# Thermal photon number after a staged attenuator chain

A line passes through matched attenuators $i=1,\dots,N$ with power ratios $A_i$ and temperatures $T_i$. At angular frequency $\omega$, the thermal occupation of the wave leaving attenuator $i$ is

$$n_i=\frac{n_{i-1}}{A_i}+\left(1-\frac1{A_i}\right)\frac{1}{\exp(\hbar\omega/k_BT_i)-1}. \tag{1}$$

Iteration from the source occupation $n_0$ gives the occupation $n_N$ that reaches a qubit at the end of the line. Problems 1 to 3 establish the single step and Problem 4 sums the chain. Problems 5 and 6 add the qubit and the self-heating of the last attenuator, and Problem 7 evaluates a line at 8 GHz whose coldest attenuator is heated to 80 mK.

## Premises and conventions

- The line carries one transverse mode and has a real characteristic impedance $Z_0$. Between the attenuators it is lossless and dispersionless. The forward direction runs from the source to the qubit.
- A travelling wave packet of frequency $f=\omega/2\pi$ has an annihilation operator $a$ with $[a,a^\dagger]=1$. Its bandwidth $\Delta f$ is narrow, and all functions of frequency are taken at the band centre.
- The occupation is $n=\langle a^\dagger a\rangle-|\langle a\rangle|^2$. It counts neither the coherent drive nor the zero-point half quantum.
- Each attenuator is linear, passive and reflectionless at both ports. Its power ratio $A\ge1$ is incident over transmitted signal power, and its attenuation in decibels is $D=10\log_{10}A$.
- The dissipative parts of an attenuator are in internal equilibrium at one temperature $T$, which may exceed that of the plate on which it is mounted.
- The source is a matched load at temperature $T_0$, with a coherent drive added where stated. The noise of the source and that of each attenuator are mutually independent.

The photon temperature $\theta$ and the Bose function $b$ are defined by

$$\theta=\frac{\hbar\omega}{k_B},\qquad b(T)=\frac1{e^{\theta/T}-1},\qquad b_i=b(T_i). \tag{2}$$

## Problem 1. The noise of a matched load

**Statement.** Show that a matched load at temperature $T$ emits a wave of occupation $b(T)$, which carries the power

$$P_{\rm th}=hf\,b(T)\,\Delta f. \tag{3}$$

Show also that $b$ is an increasing and convex function of $T$.

**Solution.** Let the line be in equilibrium with the load. A mode holds $m$ photons with the Boltzmann probability $(1-q)q^m$, where $q=e^{-\theta/T}$. The mean photon number is

$$(1-q)\sum_{m=0}^\infty m\,q^m=\frac{q}{1-q}=b(T).$$

To count the modes, take a length $L$ of line with periodic boundary conditions and wave speed $v$. The modes of one direction are spaced by $v/L$ in frequency, so the band contains $L\Delta f/v$ of them. Each has the energy $hf\,b(T)$ above its ground state and carries it past a given point once in the time $L/v$. The product of the number of modes and the power per mode is Eq. (3).

A matched load reflects nothing. The wave that travels away from it in equilibrium is therefore its own emission, and this emission has the occupation $b(T)$.

Differentiation of Eq. (2) gives

$$b'(T)=\frac1\theta\left(\frac{y}{\sinh y}\right)^2,\qquad y=\frac{\theta}{2T}. \tag{4}$$

This is positive, so $b$ increases. The power series of $\sinh y/y$ has positive coefficients, so that ratio grows with $y$. Since $y$ falls as $T$ rises, $b'$ increases with $T$, and $b$ is convex.

## Problem 2. One matched attenuator

**Statement.** Show that an attenuator of power ratio $A$ at temperature $T$ converts an incident occupation $n_{\rm in}$ into

$$n_{\rm out}=\frac{n_{\rm in}}{A}+\left(1-\frac1A\right)b(T), \tag{5}$$

and that it divides the power of a coherent drive by $A$.

**Solution.** For $A=1$ the element is a piece of lossless line and Eq. (5) is immediate, so let $A>1$. Choose the reference planes so that the transmission amplitude is real. Because the output port is reflectionless, the forward output contains no part of the wave incident on that port. Linearity then leaves

$$a_{\rm out}=\frac{a_{\rm in}}{\sqrt A}+F.$$

The operator $F$ belongs to the internal degrees of freedom of the attenuator. It has zero mean, commutes with $a_{\rm in}$ and $a_{\rm in}^\dagger$, and is uncorrelated with them.

Both the input and the output obey the boson commutation rule. Hence $1=1/A+[F,F^\dagger]$, and one may write $F=\sqrt{1-1/A}\;c$ with $[c,c^\dagger]=1$:

$$a_{\rm out}=\frac{1}{\sqrt A}\,a_{\rm in}+\sqrt{1-\frac1A}\;c. \tag{6}$$

The mean of Eq. (6) is $\langle a_{\rm out}\rangle=\langle a_{\rm in}\rangle/\sqrt A$, so the drive power is divided by $A$. In the fluctuations the cross terms between $a_{\rm in}$ and $c$ average to zero, which leaves

$$n_{\rm out}=\frac{n_{\rm in}}{A}+\left(1-\frac1A\right)\langle c^\dagger c\rangle .$$

At a given attenuator temperature, $\langle c^\dagger c\rangle$ is independent of the input, so one convenient input determines it. Terminate both ports with matched loads at the same temperature $T$. The whole system is then in equilibrium, and Problem 1 gives $n_{\rm in}=n_{\rm out}=b(T)$. It follows that $\langle c^\dagger c\rangle=b(T)$, which proves Eq. (5).

An equivalent form is

$$n_{\rm out}-b(T)=\frac{n_{\rm in}-b(T)}{A}. \tag{7}$$

The attenuator thus divides by $A$ the departure of the occupation from its own equilibrium value. It lowers an occupation above $b(T)$ and raises one below $b(T)$.

## Problem 3. The same law from three resistors

**Statement.** A symmetric T network of lumped resistors has two series arms $R_s$ and one shunt arm $R_p$, with

$$R_s=Z_0\,\frac{K-1}{K+1},\qquad R_p=Z_0\,\frac{2K}{K^2-1},\qquad K>1.$$

Show that it is a matched attenuator with $A=K^2$. Show that the independent thermal noise sources of its resistors, all at temperature $T$, add up to the emission term of Eq. (5).

**Solution.** Terminate both ports with $Z_0$. The output arm and the load have the series resistance $R_s+Z_0=2KZ_0/(K+1)$. In parallel with $R_p$ this becomes $2Z_0/(K+1)$, and adding the input arm gives $Z_0$. The input is matched, and by symmetry so is the output. The fraction of the input current that reaches the load is the ratio of the parallel resistance to $R_s+Z_0$, which is $1/K$. The power ratio is therefore $K^2$.

Represent the noise of a resistor $R$ by a series voltage $e$. Into a matched load it delivers the power $\langle e^2\rangle/4R$. Equating this to Eq. (3) gives the thermal part of the Nyquist noise,

$$\langle e^2\rangle=4R\,hf\,b(T)\,\Delta f.$$

If this voltage drives the current $Ye$ through the output load, the load receives $Z_0Y^2\langle e^2\rangle$. By Eq. (3) the resistor then adds $4RZ_0Y^2\,b(T)$ to the output occupation.

A voltage in the output arm sees the loop resistance $2Z_0$. A voltage in the input arm sees the same resistance, but the fraction $1/K$ of its current reaches the load. A voltage in the shunt arm sees $R_p+(R_s+Z_0)/2=KZ_0/(K-1)$, and half of its current reaches the load. These three cases give:

| Resistor | $Y$ | Weight $4RZ_0Y^2$ |
|---|---|---|
| Input arm | $\dfrac{1}{2KZ_0}$ | $\dfrac{K-1}{K^2(K+1)}$ |
| Shunt arm | $\dfrac{K-1}{2KZ_0}$ | $\dfrac{2(K-1)}{K(K+1)}$ |
| Output arm | $\dfrac{1}{2Z_0}$ | $\dfrac{K-1}{K+1}$ |

Independent noise sources add in power, so the total weight is

$$\frac{K-1}{K+1}\left(\frac1{K^2}+\frac2K+1\right)=\frac{K^2-1}{K^2}=1-\frac1A,$$

in agreement with Eq. (5).

## Problem 4. The chain

**Statement.** Let $G_i=A_iA_{i+1}\cdots A_N$ be the power ratio from the input of attenuator $i$ to the qubit, with $G_{N+1}=1$. Show that

$$n_N=\sum_{i=0}^N w_i\,b_i,\qquad w_0=\frac1{G_1},\qquad w_i=\frac{1-1/A_i}{G_{i+1}}\quad(i\ge1), \tag{8}$$

where the weights are nonnegative and sum to one, and that

$$n_N=b_N+\sum_{i=1}^N\frac{b_{i-1}-b_i}{G_i}. \tag{9}$$

Deduce that $n_N$ cannot lie below the Bose occupation of the coldest element. Deduce also that a given set of attenuators, each with fixed $A_i$ and $T_i$, gives the least noise when ordered from warm to cold.

**Solution.** A backward wave, whether emitted by an attenuator or reflected at the qubit, meets no reflection on its way to the source. It therefore adds nothing to the forward wave. The forward output of one attenuator is the input of the next and is independent of the noise of that next attenuator. Equation (5) applies at every stage, which proves Eq. (1), with $n_0=b_0$.

Divide Eq. (1) by $G_{i+1}$ and use $G_i=A_iG_{i+1}$:

$$\frac{n_i}{G_{i+1}}-\frac{n_{i-1}}{G_i}=\left(\frac1{G_{i+1}}-\frac1{G_i}\right)b_i=w_i\,b_i .$$

Summed from $i=1$ to $N$, the left side telescopes to $n_N-n_0/G_1$. This is Eq. (8). The weights are nonnegative because $A_i\ge1$. The weights $w_1,\dots,w_N$ telescope to $1-1/G_1$, and adding $w_0$ gives one. Collecting the terms of Eq. (8) that contain the same factor $1/G_i$ gives Eq. (9).

A weighted mean is at least as large as its smallest term, and $b$ increases with temperature. Hence

$$n_N\ge b(T_{\min}),\qquad T_{\min}=\min(T_0,\dots,T_N). \tag{10}$$

If the temperatures fall along the line, every term of the sum in Eq. (9) is positive. Each temperature step then leaves an excess over the floor $b_N$, reduced by all the attenuation that follows the step.

For the ordering, take two neighbours $(A,T)$ and $(A',T')$ with incident occupation $n$. In this order they deliver

$$\frac{n}{AA'}+\left(1-\frac1A\right)\frac{b(T)}{A'}+\left(1-\frac1{A'}\right)b(T').$$

Exchanging them changes the output by

$$\left(1-\frac1A\right)\left(1-\frac1{A'}\right)\bigl[b(T)-b(T')\bigr],$$

and the later stages multiply this change by a positive factor. The change is nonnegative for $T>T'$, so moving the warmer of two neighbours to the front cannot raise $n_N$. Any order can be sorted from warm to cold by such moves, which proves the claim.

## Problem 5. What the qubit registers

**Statement.** A spin qubit is modelled as an undriven two-level system with splitting $\hbar\omega$. It is coupled weakly and linearly to the arriving wave and to no other bath, and its spontaneous emission rate into the line is $\Gamma$. Show that its excited-state population relaxes at the rate $\Gamma(1+2n_N)$ to

$$p=\frac{n_N}{1+2n_N}. \tag{11}$$

Show that this is a Boltzmann population at the effective temperature

$$T_{\rm eff}=\frac{\theta}{\ln(1+1/n_N)}, \tag{12}$$

and that $T_{\rm eff}\ge\sum_{i=0}^N w_iT_i$.

**Solution.** In a mode with $m$ photons, the squared matrix element is $m$ for absorption and $m+1$ for emission. For weak coupling to a continuum whose spectrum is flat across the qubit linewidth, Fermi's golden rule applies. Averaged over $m$, it gives the upward rate $\Gamma n_N$ and the downward rate $\Gamma(n_N+1)$. Therefore

$$\frac{dp}{dt}=\Gamma n_N(1-p)-\Gamma(n_N+1)\,p=\Gamma n_N-\Gamma(1+2n_N)\,p .$$

The coefficient of $p$ gives the relaxation rate, and the stationary solution is Eq. (11).

The stationary ratio of the populations is $p/(1-p)=n_N/(n_N+1)$. Setting it equal to $e^{-\theta/T_{\rm eff}}$ gives Eq. (12), which is the same as $b(T_{\rm eff})=n_N$.

Since $b$ is convex and the weights sum to one, Jensen's inequality gives

$$b(T_{\rm eff})=\sum_{i=0}^N w_i\,b(T_i)\ge b\left(\sum_{i=0}^N w_iT_i\right).$$

Because $b$ increases, the same inequality holds between the arguments. Iterating Eq. (1) with temperatures in place of occupations therefore yields a lower bound on $T_{\rm eff}$.

## Problem 6. A self-heated last attenuator

**Statement.** A drive of mean power $P>0$ leaves the last attenuator, whose ratio is written $A=A_N$. Take its heat load to be the power absorbed from the forward drive. Assume the model cooling law $\sigma(T^5-T_b^5)$ for the heat flow to a plate at temperature $T_b$, with a constant $\sigma$ independent of $A$. Show that the steady temperature is

$$T(A)=\left[T_b^5+\frac{(A-1)P}{\sigma}\right]^{1/5}. \tag{13}$$

Now hold fixed $P$, the product $M=A_{N-1}A_N$, the occupation $n_{N-2}$ and the temperature $T_{N-1}>T_b$. Define

$$g(A)=\frac{AT}{5}\left(1-\frac{T_b^5}{T^5}\right)b'(T)-\bigl[b_{N-1}-b(T)\bigr],\qquad T=T(A). \tag{14}$$

Show that, if $g(M)>0$, the occupation $n_N$ has a single minimum in $1<A<M$, located at the root of $g$.

**Solution.** The drive enters the last attenuator with power $AP$ and leaves with power $P$, so $(A-1)P$ is absorbed. The steady heat balance $(A-1)P=\sigma(T^5-T_b^5)$ gives Eq. (13).

Applying Eq. (7) to the last two stages gives

$$n_N=b(T)+\frac{b_{N-1}-b(T)}{A}+\frac{n_{N-2}-b_{N-1}}{M}. \tag{15}$$

The last term does not depend on $A$. Hence

$$\frac{dn_N}{dA}=\left(1-\frac1A\right)b'(T)\,\frac{dT}{dA}-\frac{b_{N-1}-b(T)}{A^2}.$$

From Eq. (13),

$$(A-1)\frac{dT}{dA}=\frac{(A-1)P}{5\sigma T^4}=\frac T5\left(1-\frac{T_b^5}{T^5}\right),$$

and substitution shows that $A^2\,dn_N/dA=g(A)$.

At $A=1$ the temperature is $T_b$, so $g(1)=b(T_b)-b_{N-1}<0$. As $A$ grows, $T$ grows. The factors $A$, $T$, $1-T_b^5/T^5$ and $b'(T)$ are then all nonnegative and increasing, the last by Problem 1, and $b(T)$ increases as well. Thus $g$ is strictly increasing. If $g(M)>0$, it has one root in the interval, where $dn_N/dA$ changes from negative to positive. This root is the minimum.

## Problem 7. A line at 8 GHz with its coldest attenuator at 80 mK

**Statement.** A model line feeds a spin qubit at 8 GHz. Its last attenuator is self-heated to $T_3$ = 80 mK. The following parameters are assumed, and the results are those of this model:

- a source at $T_0$ = 300 K;
- a first attenuator of 20 dB at $T_1$ = 4 K;
- a second attenuator of 10 dB at $T_2$ = 0.8 K;
- a last attenuator of 30 dB on a plate at $T_b$ = 20 mK;
- a mean drive power $P$ = 10 pW behind the last attenuator, in a tone that does not drive the qubit.

(a) Find the occupation at the qubit and the share of each element. (b) Find the effective temperature and the qubit population. (c) Compare with the same line without self-heating. (d) Find the conditions for reaching a target occupation $n_*$ = 0.005. (e) Find the best division of the attenuation between the last two stages at the assumed drive power.

**Solution.**

(a) The photon temperature is $\theta$ = 384 mK. Equation (2) gives the Bose occupations $b_i$, Eq. (1) the running occupations $n_i$, and Eq. (8) the weights.

| Element | $b_i$ | $n_i$ | $w_i$ | $w_ib_i$ | Share of $n_3$ (%) |
|---|---|---|---|---|---|
| Source | 781 | 781 | 1.00 × 10⁻⁶ | 7.81 × 10⁻⁴ | 6.8 |
| Attenuator 1 | 9.93 | 17.6 | 9.90 × 10⁻⁵ | 9.83 × 10⁻⁴ | 8.5 |
| Attenuator 2 | 1.62 | 3.22 | 9.00 × 10⁻⁴ | 0.00146 | 12.7 |
| Attenuator 3 | 0.00830 | 0.0115 | 0.999 | 0.00830 | 72.0 |

The occupation reaching the qubit is **$n_3$ = 0.0115**. Of this, 0.00322 is transmitted from the warmer stages and 0.00830 is emitted by the last attenuator, which thus supplies more than half of the total. By the mode count of Problem 1, the noise power per unit bandwidth is $hf\,n_3$ = 6.11 × 10⁻²⁶ W/Hz.

(b) Equation (12) gives $T_{\rm eff}$ = 85.8 mK. This lies above the bound $\sum_i w_iT_i$ = 81.3 mK of Problem 5. By Eq. (11) the stationary excited-state population is 1.13 %, and the relaxation rate is 1.023 times the spontaneous rate $\Gamma$.

(c) At the plate temperature the last attenuator would have $b(T_b)$ = 4.60 × 10⁻⁹. Equation (1) would then give $n_3$ = 0.00322 and $T_{\rm eff}$ = 66.9 mK. This is more than three times the plate temperature, because the transmitted part $n_2/A_3$ is unchanged. Self-heating multiplies the occupation at the qubit by 3.57.

(d) The floor of Eq. (10) is $b_3$ = 0.00830, which exceeds the target. No added attenuation at 80 mK or above can therefore reach $n_*$. With the attenuations unchanged, the transmitted part $n_2/A_3$ is below the target, so a colder last attenuator can reach it. Solving Eq. (1) for the temperature gives

$$T_3\le T_*=\frac{\theta}{\ln\left[1+\dfrac{1-1/A_3}{n_*-n_2/A_3}\right]},$$

with $T_*$ = 60.6 mK.

At the assumed drive power the last attenuator absorbs $(A_3-1)P$ = 9.99 nW. The heat balance at 80 mK fixes the model's cooling constant at $\sigma$ = 0.00305 W/K⁵. By Eq. (13), the target then requires

$$P\le P_*=\frac{\sigma\,(T_*^5-T_b^5)}{A_3-1},$$

with $P_*$ = 2.49 pW, or 24.9 % of the assumed power.

(e) Keep $P$, $\sigma$, $T_2$ and the combined 40 dB of the last two stages fixed. The condition $g(M)>0$ of Problem 6 holds, and the root of Eq. (14) is $A_3$ = 423. The best division is therefore 13.7 dB at the second stage and 26.3 dB at the last.

By Eq. (13) the last attenuator cools to 67.4 mK. Its emission falls from 0.00830 to 0.00335, while the transmitted part rises from 0.00322 to 0.00544. Equation (15) gives the minimum $n_3$ = 0.00879, with $T_{\rm eff}$ = 80.9 mK. This is 24 % below the occupation of the original line, at the same total attenuation and the same delivered drive. The minimum still exceeds $n_*$, so at this drive power no division of the attenuation between the last two stages reaches the target.

How does the occupation at the qubit depend on the share of the combined 40 dB that is placed in the last stage? The figure shows $n_3$ and its transmitted and emitted parts against the attenuation $D_3$ of that stage, with $P$ = 10 pW, $T_2$ = 0.8 K and $\sigma$ held fixed. A larger $D_3$ lowers the transmitted part but heats the last attenuator and raises its emission, so the sum passes through a minimum at 26.3 dB and stays above the target $n_*$ = 0.005 throughout.

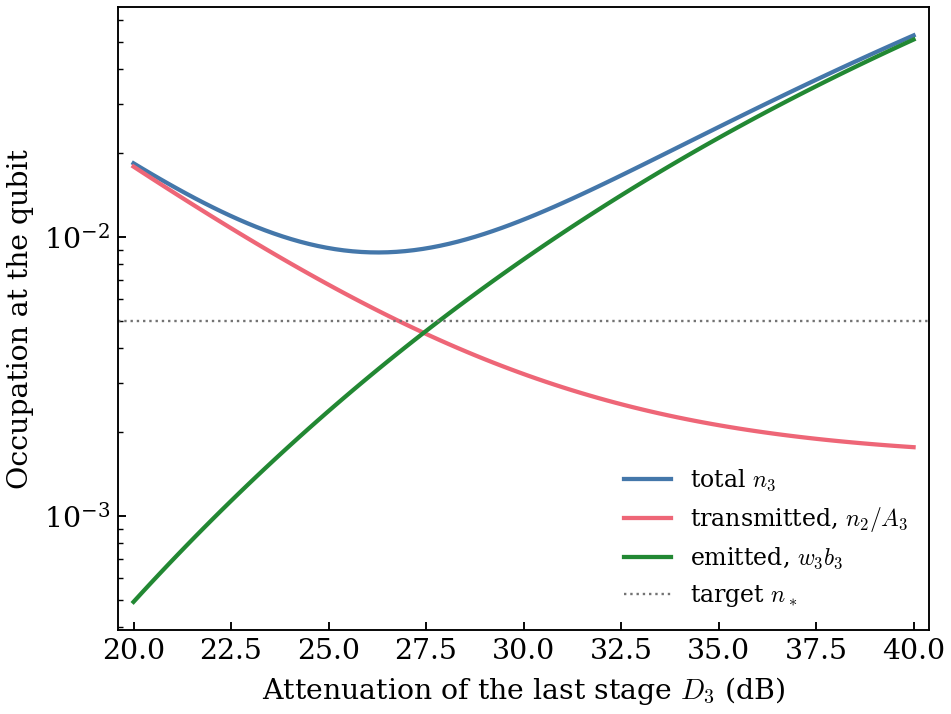

